# When can the slow partner be ignored?

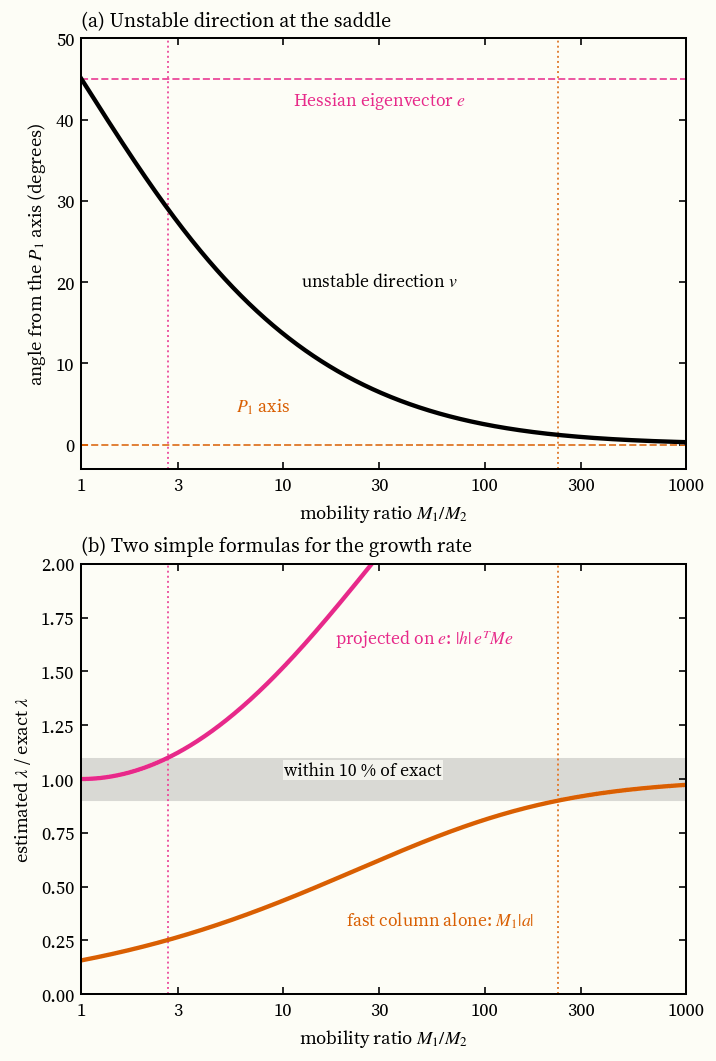

## Exercise

Two neighbouring columns in a model ferroelectric film have polarizations $P_1$ and $P_2$. They differ only in their mobilities $M_1$ and $M_2$, which say how fast each responds to a given force. Column 1 is the fast one.

At the top of the energy barrier between two states, the pair is balanced. A small disturbance then grows as $e^{\lambda t}$. Two simple formulas estimate $\lambda$:

- **Magenta:** both columns move equally, along the direction $e$ in which the energy curves downwards with strength $|h|$. Here $e^TMe$ is just the average of $M_1$ and $M_2$.
- **Orange:** column 2 stands still. Then $\lambda = M_1|a|$, where $|a|$ is the strength of the downward curvature when $P_1$ alone changes.

In truth, column 2 moves by $s$ for each unit that column 1 moves, and it pulls column 1 along with a coupling $k$:

$$\lambda = M_1\left(|a| + k\,s\right)$$

1. For which mobility ratios is each formula within 10 % of the exact $\lambda$?
2. Use the left end of the orange curve to find $k/|a|$.
3. How large may $s$ be before the orange formula is more than 10 % wrong? Check your answer in panel (a).

## Solution

**1.** In panel (b), follow each curve to the edge of the grey band, then go down to the axis. The magenta curve leaves through the top at a ratio of about 2.7, so its formula serves from 1 to 2.7. The orange curve enters from below at about 230, and its formula serves from there to the end of the axis. In between, over a factor of about $230/2.7 \approx 85$, neither is good enough.

**2.** Dividing the exact formula by the orange one gives

$$\frac{\text{exact}}{\text{estimated}} = 1 + \frac{k}{|a|}\,s$$

At equal mobilities the black curve starts at 45°, so $s = \tan 45^\circ = 1$. The orange curve starts near 0.16. Therefore

$$\frac{k}{|a|} \approx \frac{1}{0.16} - 1 \approx 5.3$$

The pull from the partner is over five times as strong as the fast column's own instability.

**3.** At the lower edge of the band, the estimate is 0.90 of the exact value:

$$s \approx \frac{1/0.90 - 1}{5.3} \approx 0.021$$

This corresponds to an angle of $\arctan 0.021 \approx 1.2^\circ$. In panel (a), the black curve is indeed just that little above zero where it meets the orange dotted line.

So a partner that moves only 2 % as far still changes the growth rate by about a tenth, because the coupling magnifies its small motion. That is why the orange formula needs such an extreme mobility ratio. The limits 2.7 and 230 belong to this model's energy; a larger $k/|a|$ would push the orange limit higher still.